# The Frobenius–Schur indicator

## Premises and conventions

Let $G$ be a finite group of order $h$ with identity $E$. Let $D$ be an irreducible representation (irrep) of $G$ by complex $d\times d$ matrices, with character $\chi(R)=\operatorname{tr}D(R)$. The matrices are taken to be unitary, which is achieved by averaging a scalar product over the group. A star denotes complex conjugation, $\mathsf T$ transposition and a dagger the adjoint. The scalar product $\langle x,y\rangle$ is antilinear in its first argument. If $G$ is a double group, $h$ counts all its elements, and the rotation $\bar E$ by $2\pi$ is distinct from $E$ in every product.

The matrices $D(R)^*$ form a representation $D^*$. It is irreducible, because conjugation maps the invariant subspaces of $D^*$ onto those of $D$. The irrep $D$ is called

- **real** if some change of basis makes all its matrices real;
- **pseudoreal** if it is equivalent to $D^*$ but no change of basis makes all its matrices real;
- **complex** if it is not equivalent to $D^*$.

A real irrep has a real character and is therefore equivalent to $D^*$. The three types thus exclude one another and cover all irreps.

A bilinear form $f(x,y)=x^{\mathsf T}My$ on $\mathbb C^d$ is **invariant** if $f(D(R)x,D(R)y)=f(x,y)$ for all vectors and all $R$, that is, if

$$D(R)^{\mathsf T}M\,D(R)=M\qquad\text{for all }R\in G. \tag{1}$$

The form is symmetric if $M^{\mathsf T}=M$ and antisymmetric if $M^{\mathsf T}=-M$. A change of basis $x=Xx'$ replaces $M$ by $X^{\mathsf T}MX$ and preserves invariance, symmetry and antisymmetry.

The proof uses the following theorems on complex representations of finite groups.

- **Schur's lemma.** A matrix that commutes with all matrices of an irrep is a multiple of the unit matrix.
- **Orthogonality of characters.** For irreps labelled $a$ and $b$, the sum $h^{-1}\sum_R\chi_a(R)^*\chi_b(R)$ is 1 if they are equivalent and 0 otherwise. Representations with equal characters are equivalent, and a representation with $\sum_R\lvert\chi(R)\rvert^2=h$ is irreducible.
- **Completeness of characters.** The sum $\sum_a d_a\chi_a(R)$ over the inequivalent irreps, of dimensions $d_a$, is $h$ for $R=E$ and 0 otherwise.

## Statement

**Theorem.** The Frobenius–Schur indicator

$$\nu=\frac1h\sum_{R\in G}\chi(R^2) \tag{2}$$

takes one of the values $+1$, $0$, $-1$. In each row of the following table the three conditions are equivalent.

| Indicator $\nu$ | Type of the irrep | Nonzero invariant bilinear form |
|---|---|---|
| $+1$ | real | symmetric |
| $0$ | complex | absent |
| $-1$ | pseudoreal | antisymmetric |

Where the form exists, it is nondegenerate and unique up to a factor. A pseudoreal irrep has even dimension.

**Corollary 1 (sum rule).** With $\nu_a$ the indicator of the irrep $a$, the sum $\sum_a\nu_ad_a$ equals the number of elements of $G$ that satisfy $R^2=E$.

**Corollary 2 (time reversal).** Let a Hamiltonian $H$ commute with unitary operators $U(R)$ that represent $G$. Let an antiunitary operator $\Theta$ commute with $H$ and with every $U(R)$, and let $\Theta^2=\eta=\pm1$. For the time reversal of $N$ electrons, $\eta=(-1)^N$. Let $W$ be a $d$-dimensional space of eigenstates of energy $\varepsilon$ that carries the irrep $D$.

- If $\nu\ne\eta$, the space $\Theta W$ is orthogonal to $W$, has the same energy and carries $D^*$. The degeneracy is at least $2d$.
- If $\nu=\eta$, these premises force no degeneracy beyond $d$.

## Proof of the theorem

### Step 1. The invariant forms are counted by a trace

On the $d^2$-dimensional space of all complex $d\times d$ matrices define the linear maps

$$\Pi(R)M=D(R)^{\mathsf T}M\,D(R),\qquad P=\frac1h\sum_R\Pi(R).$$

For two group elements $Q$ and $R$, the relation $D(R)D(Q)=D(RQ)$ gives $\Pi(Q)\Pi(R)=\Pi(RQ)$. As $R$ runs through the group so does $RQ$, and hence $\Pi(Q)P=P$. Thus $PM$ satisfies (1) for every $M$. Conversely, if $M$ satisfies (1), every term of the average returns $M$, and $PM=M$. Therefore $P$ is a projector onto the invariant forms.

Let $\tau$ be the transposition map, $\tau M=M^{\mathsf T}$. Since $\tau^2=1$, the maps $(1\pm\tau)/2$ project onto the symmetric and the antisymmetric matrices. The identity

$$\left(D^{\mathsf T}MD\right)^{\mathsf T}=D^{\mathsf T}M^{\mathsf T}D$$

shows that $\tau$ commutes with each $\Pi(R)$, and so with $P$. The product of two commuting projectors projects onto the intersection of their images, and the trace of a projector is the dimension of its image. The numbers $n_+$ and $n_-$ of linearly independent symmetric and antisymmetric invariant forms are consequently

$$n_\pm=\operatorname{tr}\left[P\,\frac{1\pm\tau}{2}\right]=\frac1h\sum_R\chi_\pm(R),\qquad \chi_\pm(R)=\operatorname{tr}\left[\Pi(R)\,\frac{1\pm\tau}{2}\right]. \tag{3}$$

### Step 2. The indicator is the difference of the two counts

In components, with $D=D(R)$,

$$(\Pi M)_{ij}=\sum_{k,l}D_{ki}D_{lj}M_{kl},\qquad (\Pi\tau M)_{ij}=\sum_{k,l}D_{ki}D_{lj}M_{lk}.$$

The first relation shows that the matrix of $\Pi(R)$ is the transpose of $D\otimes D$. Hence $\chi_+$ and $\chi_-$ are the characters of the symmetric and the antisymmetric square of $D$.

The trace of either map is the coefficient of $M_{ij}$ in the $(i,j)$ component, summed over $i$ and $j$. In the first relation this selects $k=i$, $l=j$, and in the second $k=j$, $l=i$:

$$\operatorname{tr}\Pi(R)=\sum_{i,j}D_{ii}D_{jj}=\chi(R)^2,$$

$$\operatorname{tr}[\Pi(R)\tau]=\sum_{i,j}D_{ji}D_{ij}=\operatorname{tr}\left[D(R)^2\right]=\chi(R^2).$$

Inserting these traces in (3) gives

$$\chi_\pm(R)=\tfrac12\left[\chi(R)^2\pm\chi(R^2)\right],\qquad \chi(R^2)=\chi_+(R)-\chi_-(R). \tag{4}$$

The group averages of the difference and of the sum of $\chi_+$ and $\chi_-$ are then

$$n_+-n_-=\nu,\qquad n_++n_-=\frac1h\sum_R\chi(R)^2. \tag{5}$$

### Step 3. There is at most one independent form

The irrep $D^*$ has the character $\chi^*$. Written as $\chi^2=(\chi^*)^*\chi$, the summand in (5) is that of the orthogonality relation between $D^*$ and $D$. Therefore

$$n_++n_-=\begin{cases}1&\text{if }D\text{ is equivalent to }D^*,\\ 0&\text{otherwise.}\end{cases}$$

Both $n_+$ and $n_-$ are non-negative integers, so the pair $(n_+,n_-)$ is $(1,0)$, $(0,0)$ or $(0,1)$. By (5) these cases have $\nu=+1$, $0$ and $-1$, respectively. The sum $n_++n_-=\operatorname{tr}P$ counts all invariant forms, so a nonzero one is unique up to a factor.

This proves that the first and third columns of the table are equivalent. It also proves that $\nu=0$ is equivalent to $D$ being complex. The remaining steps separate the real from the pseudoreal irreps.

### Step 4. The form defines an antiunitary map with square $\nu$

Let $\nu=\pm1$, and let $M\neq0$ be the invariant form, so that $M^{\mathsf T}=\nu M$. Unitarity gives $D(R)^{\mathsf T}=[D(R)^*]^{-1}$, which turns (1) into the first of the relations

$$M\,D(R)=D(R)^*M,\qquad D(R)\,M^\dagger=M^\dagger D(R)^*. \tag{6}$$

The second is the adjoint of the first, written for the element $R^{-1}$. Using them in turn,

$$M^\dagger M\,D(R)=M^\dagger D(R)^*M=D(R)\,M^\dagger M.$$

By Schur's lemma $M^\dagger M=\beta\,\mathbb 1$. Taking the trace gives $\beta d=\sum_{i,j}\lvert M_{ij}\rvert^2>0$. Thus $M$ is invertible, and the form is nondegenerate. After division by $\sqrt\beta$ the matrix $M$ is unitary, and this normalisation is used from here on.

Define the map

$$Jx=M^\dagger x^*.$$

It is complex conjugation followed by a unitary matrix, and so it is antiunitary. It commutes with the representation, since (6) gives

$$JD(R)x=M^\dagger D(R)^*x^*=D(R)M^\dagger x^*=D(R)Jx.$$

Its square follows from the symmetry of $M$:

$$J^2x=M^\dagger\left(M^\dagger x^*\right)^*=M^\dagger M^{\mathsf T}x=\nu M^\dagger Mx=\nu x. \tag{7}$$

### Step 5. The value $+1$ is equivalent to a real irrep

Suppose that $\nu=+1$, so that $J^2=1$. The vectors with $Jx=x$ form a vector space $V$ over the real numbers. Any vector of $\mathbb C^d$ can be written as

$$x=x_1+ix_2,\qquad x_1=\frac{x+Jx}{2},\qquad x_2=\frac{x-Jx}{2i}.$$

Antilinearity and $J^2=1$ give $Jx_1=x_1$ and $Jx_2=x_2$, so both parts lie in $V$. The decomposition is unique, because a vector common to $V$ and $iV$ obeys both $Jx=x$ and $Jx=-x$ and is zero. Hence $\mathbb C^d=V\oplus iV$, and a basis of $V$ over the real numbers is a basis of $\mathbb C^d$ over the complex numbers.

Each $D(R)$ commutes with $J$ and therefore maps $V$ into itself. It sends each of these basis vectors to a real combination of them, so its matrix in this basis is real.

Conversely, suppose that the matrices are real in some basis, and call them $D'(R)$. The matrix

$$M'=\sum_R D'(R)^{\mathsf T}D'(R)$$

is symmetric. It is invariant by the rearrangement of the sum used in Step 1. Its trace is the sum of the squares of all the real matrix elements, which is positive, so $M'\ne0$. Thus $n_+=1$, and Step 3 gives $\nu=+1$.

### Step 6. The value $-1$ is equivalent to a pseudoreal irrep

By Step 3, the irreps equivalent to their conjugates are those with $\nu=\pm1$. By Step 5, the real ones among them are those with $\nu=+1$. The rest are pseudoreal by definition, and they are those with $\nu=-1$. For these,

$$\det M=\det M^{\mathsf T}=\det(-M)=(-1)^d\det M.$$

Since $\det M\ne0$ by Step 4, the dimension $d$ is even. This completes the proof of the theorem.

## Proof of the corollaries

**Sum rule.** Insert (2) and exchange the two finite sums:

$$\sum_a\nu_ad_a=\frac1h\sum_R\sum_ad_a\chi_a(R^2).$$

By completeness the inner sum is $h$ when $R^2=E$ and zero otherwise. Each solution of $R^2=E$ therefore contributes 1.

**Time reversal.** Since $\Theta$ commutes with $H$ and $\varepsilon$ is real, the states of $\Theta W$ have the energy $\varepsilon$. Let $e_j$ be an orthonormal basis of $W$ with $U(R)e_j=\sum_iD_{ij}(R)e_i$. Antilinearity gives $U(R)\Theta e_j=\sum_iD_{ij}(R)^*\Theta e_i$, so $\Theta W$ carries $D^*$.

For $x$ and $y$ in $W$ put

$$f(x,y)=\langle\Theta x,y\rangle. \tag{8}$$

This form is bilinear, because the antilinearity of $\Theta$ cancels that of the first argument. It is invariant, because $U(R)$ is unitary and commutes with $\Theta$. Antiunitarity means $\langle u,v\rangle=\langle\Theta v,\Theta u\rangle$, and so

$$f(y,x)=\langle\Theta y,x\rangle=\langle\Theta x,\Theta^2y\rangle=\eta f(x,y).$$

The form (8) is thus symmetric for $\eta=+1$ and antisymmetric for $\eta=-1$. If $\nu\ne\eta$, the theorem admits no nonzero invariant form of this symmetry. Then $f$ vanishes, which says that $\Theta W$ is orthogonal to $W$.

If $\nu=\eta$, take the space $\mathbb C^d$ with $U=D$, $\Theta=J$ and $H=\varepsilon\mathbb 1$. By Step 4 and equation (7), this system meets every premise, and its degeneracy is $d$. No larger degeneracy can therefore follow from the premises.

## Illustration: a model of a V or Mo defect in SiC

The defect is modelled by one electron at a site of $C_{3v}$ symmetry. The site symmetry, the occupation and the orbitals introduced below are assumptions, and the energies and $g$ factors obtained belong to this model.

### Indicators of the $C_{3v}$ double group

Take $z$ along the threefold axis and $xz$ as a mirror plane. A reflection is the inversion times a rotation by $\pi$ about the normal of the plane, and the inversion leaves the spin unchanged. On spin $\tfrac12$ the rotation $c$ by $2\pi/3$ and the reflection $s$ act as

$$c=\begin{pmatrix}e^{-i\pi/3}&0\\0&e^{i\pi/3}\end{pmatrix},\qquad s=\begin{pmatrix}0&-1\\1&0\end{pmatrix}. \tag{9}$$

They obey $c^3=s^2=\bar E$, $\bar E^2=E$ and $scs^{-1}=c^{-1}$. The group consists of the $h=12$ elements $c^k$ and $c^ks$ with $k=0,\dots,5$. Conjugation by $s$ reverses the sign of $k$, and conjugation by $c$ takes $c^ks$ to $c^{k+2}s$. This gives the six classes of the table below.

The following images of the generators satisfy the same relations and define the labels of the representations:

- $\Gamma_1$ and $\Gamma_2$: $c\mapsto1$, with $s\mapsto1$ and $s\mapsto-1$, respectively;
- $\Gamma_3$: $c\mapsto\operatorname{diag}(e^{-2\pi i/3},e^{2\pi i/3})$, with $s$ exchanging the two basis vectors;
- $\Gamma_4$: the matrices (9);
- $\Gamma_5$ and $\Gamma_6$: $c\mapsto-1$, with $s\mapsto i$ and $s\mapsto-i$, respectively.

| Irrep | $E$ | $\bar E$ | $c,c^5$ | $c^2,c^4$ | $s,c^2s,c^4s$ | $cs,c^3s,c^5s$ | $\nu$ |
|---|---|---|---|---|---|---|---|
| $\Gamma_1$ | $1$ | $1$ | $1$ | $1$ | $1$ | $1$ | $+1$ |
| $\Gamma_2$ | $1$ | $1$ | $1$ | $1$ | $-1$ | $-1$ | $+1$ |
| $\Gamma_3$ | $2$ | $2$ | $-1$ | $-1$ | $0$ | $0$ | $+1$ |
| $\Gamma_4$ | $2$ | $-2$ | $1$ | $-1$ | $0$ | $0$ | $-1$ |
| $\Gamma_5$ | $1$ | $-1$ | $-1$ | $1$ | $i$ | $-i$ | $0$ |
| $\Gamma_6$ | $1$ | $-1$ | $-1$ | $1$ | $-i$ | $i$ | $0$ |

Each character has $\sum_R\lvert\chi(R)\rvert^2=12$ and is irreducible. The six characters are distinct and the squared dimensions add to 12, so the list is complete.

The last column follows from the squares of the elements. Both $E$ and $\bar E$ square to $E$. The four elements $c$, $c^2$, $c^4$, $c^5$ square into the class of $c^2$. The six reflections give $(c^ks)^2=c^kc^{-k}s^2=\bar E$. Equation (2) becomes

$$\nu=\frac{2\chi(E)+4\chi(c^2)+6\chi(\bar E)}{12}.$$

For the three irreps in which $\bar E$ acts as $-1$,

$$\nu_4=\frac{4-4-12}{12}=-1,\qquad \nu_5=\nu_6=\frac{2+4-6}{12}=0.$$

The sum rule reads $1+1+2-2+0+0=2$, which counts $E$ and $\bar E$.

Thus $\Gamma_4$ is pseudoreal: its character is real, but no basis makes its matrices real. Its invariant form is

$$\Omega=\begin{pmatrix}0&1\\-1&0\end{pmatrix},$$

because $D^{\mathsf T}\Omega D=(\det D)\,\Omega$ for any $2\times2$ matrix and the matrices (9) have unit determinant. The irreps $\Gamma_5$ and $\Gamma_6$ are complex and conjugate to each other. For them, (1) with $R=s$ reads $-M=M$, so $M=0$.

One electron has $\eta=-1$. By Corollary 2, time reversal forces no further degeneracy on a $\Gamma_4$ doublet, whereas it joins each $\Gamma_5$ state to a $\Gamma_6$ state of equal energy.

### Levels of the model

Take three orbitals $m=0,\pm1$ that transform like the spherical components of a polar vector and so carry $\Gamma_1+\Gamma_3$. Let $\mathbf L$ and $\mathbf S$ be the matrices of angular momentum 1 and $\tfrac12$, in units of $\hbar$ and with Condon–Shortley phases. On the six states $\lvert m,m_s\rangle$ the real matrix $Y=e^{-i\pi(L_y+S_y)}$ acts as

$$Y\lvert m,m_s\rangle=(-1)^{3/2-m-m_s}\lvert -m,-m_s\rangle.$$

With $K$ the complex conjugation in this basis, the symmetry operators are

$$U(c)=e^{-2\pi i(L_z+S_z)/3},\qquad U(s)=-Y,\qquad \Theta=YK.$$

The minus sign in $U(s)$ is the parity of the orbitals, and $\Theta^2=Y^2=-1$. The Hamiltonian is

$$H=\Delta\,(1-L_z^2)+\lambda\,\mathbf L\cdot\mathbf S,$$

with an assumed orbital splitting $\Delta$ = 400 meV and an assumed spin–orbit constant $\lambda$ = 20 meV. Both $L_z^2$ and $\mathbf L\cdot\mathbf S$ are unchanged by the three symmetry operators, so Corollary 2 applies.

Since $\mathbf L\cdot\mathbf S=L_zS_z+\tfrac12(L_+S_-+L_-S_+)$, the Hamiltonian conserves $m+m_s$. The two states with $m+m_s=\pm\tfrac32$ have the energy $\varepsilon_{56}=\lambda/2$, and $U(c)=-1$ on both. Their combinations

$$\psi_{5,6}=\frac{\lvert1,\uparrow\rangle\pm i\lvert-1,\downarrow\rangle}{\sqrt2}$$

have $U(s)=\pm i$ and carry $\Gamma_5$ and $\Gamma_6$. They obey $\Theta\psi_5=i\psi_6$, so the form (8) vanishes on $\psi_5$, as $\nu_5=0$ requires.

In each of the bases $(\lvert1,\downarrow\rangle,\lvert0,\uparrow\rangle)$ and $(\lvert-1,\uparrow\rangle,\lvert0,\downarrow\rangle)$ the Hamiltonian and its eigenvalues are

$$\begin{pmatrix}-\lambda/2&\lambda/\sqrt2\\ \lambda/\sqrt2&\Delta\end{pmatrix},\qquad \varepsilon_\pm=\frac12\left[\Delta-\frac\lambda2\pm\sqrt{\left(\Delta+\frac\lambda2\right)^2+2\lambda^2}\,\right].$$

The lower doublet consists of

$$\psi_\uparrow=\cos\theta\,\lvert1,\downarrow\rangle-\sin\theta\,\lvert0,\uparrow\rangle,\qquad \psi_\downarrow=\cos\theta\,\lvert-1,\uparrow\rangle-\sin\theta\,\lvert0,\downarrow\rangle,$$

where $\tan2\theta=\sqrt2\,\lambda/(\Delta+\lambda/2)$, so that $\theta$ = 0.0344 rad. The upper doublet follows from $\theta\to\theta+\pi/2$. On either pair, $U(c)$ and $U(s)$ are the matrices (9), and the pair carries $\Gamma_4$. Time reversal acts within the pair, $\Theta\psi_\uparrow=-\psi_\downarrow$ and $\Theta\psi_\downarrow=\psi_\uparrow$. The form (8) has the matrix $-\Omega$, which is antisymmetric, as $\nu_4=-1$ requires.

### Splitting in a magnetic field

Add the term $\mu_B\mathbf B\cdot\mathbf Z$, where $\mu_B$ is the Bohr magneton and $\mathbf Z=\kappa\mathbf L+2\mathbf S$, with an assumed spin factor 2 and an assumed orbital factor $\kappa$ = 0.5. Define $g_\parallel$ and $g_\perp$ by writing the first-order splitting of a doublet as $g\mu_BB$, for a field along $z$ and along $x$, respectively.

On the $\Gamma_5+\Gamma_6$ doublet, $Z_z$ has the eigenvalues $\pm(\kappa+1)$, so $g_\parallel=2\kappa+2$. Because $U(c)=-1$ there, $Z_x$ has the same matrix elements as its two images under the threefold rotation. These three operators are the components of $\mathbf Z$ along coplanar directions $2\pi/3$ apart, and they add to zero. Hence $g_\perp=0$.

On the lower $\Gamma_4$ doublet, $Z_z$ is diagonal with elements $\pm(\kappa\cos^2\theta-\cos2\theta)$. The operator $Z_x$ has zero diagonal and the off-diagonal element $\sin^2\theta-(\kappa/\sqrt2)\sin2\theta$. Therefore

$$g_\parallel=\left\lvert2\kappa\cos^2\theta-2\cos2\theta\right\rvert,\qquad g_\perp=\left\lvert2\sin^2\theta-\sqrt2\,\kappa\sin2\theta\right\rvert,$$

and the same formulas with $\theta\to\theta+\pi/2$ hold for the upper doublet. The assumed parameters give:

| Level | $\nu$ | Energy (meV) | $g_\parallel$ | $g_\perp$ |
|---|---|---|---|---|
| lower $\Gamma_4$ | $-1$ | -10.49 | 0.996 | 0.046 |
| $\Gamma_5+\Gamma_6$ | $0$ for each | 10.00 | 3.000 | 0 |
| upper $\Gamma_4$ | $-1$ | 400.49 | 1.996 | 2.046 |

The two lowest doublets of the model lie 20.49 meV apart. The lower is a single pseudoreal irrep, whose degeneracy follows from the double group, and it splits to first order in both field directions. The other is a pair of complex irreps joined by time reversal, and it has no first-order splitting in a transverse field.

The first-order splitting in a transverse field is followed in the plot, which shows $g_\perp$ of the two lowest doublets against the orbital splitting $\Delta$ at fixed $\lambda$ = 20 meV and $\kappa$ = 0.5. For the pair $\Gamma_5+\Gamma_6$, symmetry keeps $g_\perp$ at zero for every $\Delta$. For the lower $\Gamma_4$ doublet, $g_\perp$ vanishes at $\Delta=0$ for this particular $\kappa$, passes through a maximum and then falls as the mixing angle $\theta$ becomes small, reaching 0.046 at the assumed $\Delta$ = 400 meV.

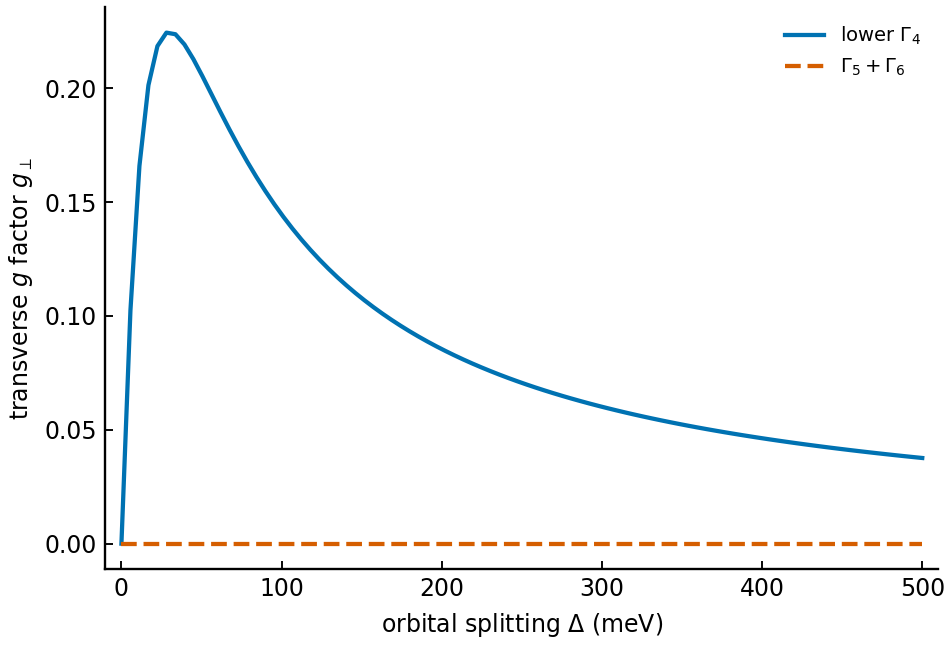

